# How far does a held angle slip?

An optimizer bends planar formaldehyde out of its plane and should keep the HCH angle at 110°. The starting geometry is a test case with deliberately unequal OCH angles. Instead of HCH itself, the program holds $c\cdot q=(2\,\mathrm{HCH}-\mathrm{OCH}_1-\mathrm{OCH}_2)/\sqrt6$, which does the same job for very small steps. The wag $w=e_{\rm O}\cdot(e_1\times e_2)$, built from unit vectors from carbon to oxygen and the two hydrogens, measures the bending.

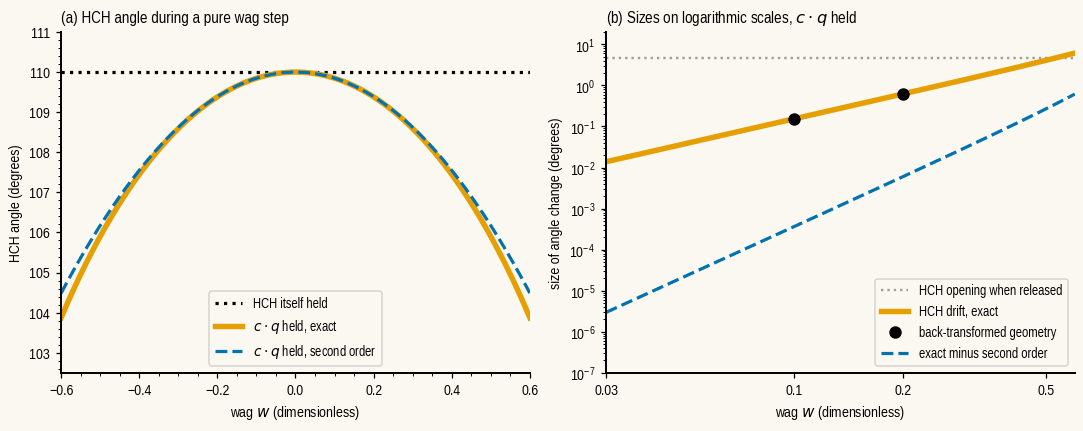

**Ilse:** The weak point is the second-order formula. In panel (a), blue and orange separate towards the edges. With the exact expression, the constraint would be fine.

**Tevita:** I see the weak point between orange and the black dotted line. The exact curve is itself the slip.

**Ilse:** Both gaps are there at the edges. Which one counts in a moderate step?

**Tevita:** Go to the right-hand black dot in panel (b), then drop straight down to the blue dashed line. How many powers of ten do you pass?

**Ilse:** Two. So the formula misses only about one percent of the slip. You're right: a better formula would describe the slip more precisely and leave it just as large.

**Tevita:** And $c\cdot q$ can't notice it. Out of the plane, the three angles no longer add up to 360°. With the other coordinates held too, all three shrink equally, and $2-1-1=0$.

## Where it starts to matter

**Ilse:** Large compared with what, though?

**Tevita:** With the grey line, about 4.5°. That is how far HCH opens in the relaxed molecule when the constraint is released. It comes from an RHF/STO-3G calculation, with a minimal basis and no electron correlation, so take it as a yardstick and not as a prediction of experiment.

**Ilse:** Then let me tolerate a slip of one tenth of that, 0.45°. Orange climbs two decades for each decade in $w$, so the slip grows as $w^2$. The right-hand dot sits near 0.6°, which gives

$$w\approx0.2\sqrt{0.45/0.6}\approx0.17 .$$

**Tevita:** Turn that into a tilt of the CO bond out of the HCH plane: $\sin\theta=w/\sin(\mathrm{HCH})\approx0.17/0.94$, so $\theta\approx10^\circ$.

**Ilse:** So below a tilt of ten degrees the slip is a minor correction, and at the left end of the panel it is about a hundredth of a degree. And on the other side?

**Tevita:** Follow orange up to where it crosses grey. Beyond that wag, the "held" angle has moved further than it would by being set free, and in the opposite direction: it closes.

**Ilse:** Blue is catching up there as well. It rises four decades per decade, so at the right edge the formula misses a tenth of the slip.

**Tevita:** Still the smaller of the two errors. For large wags, hold HCH itself and stay on the black dotted line.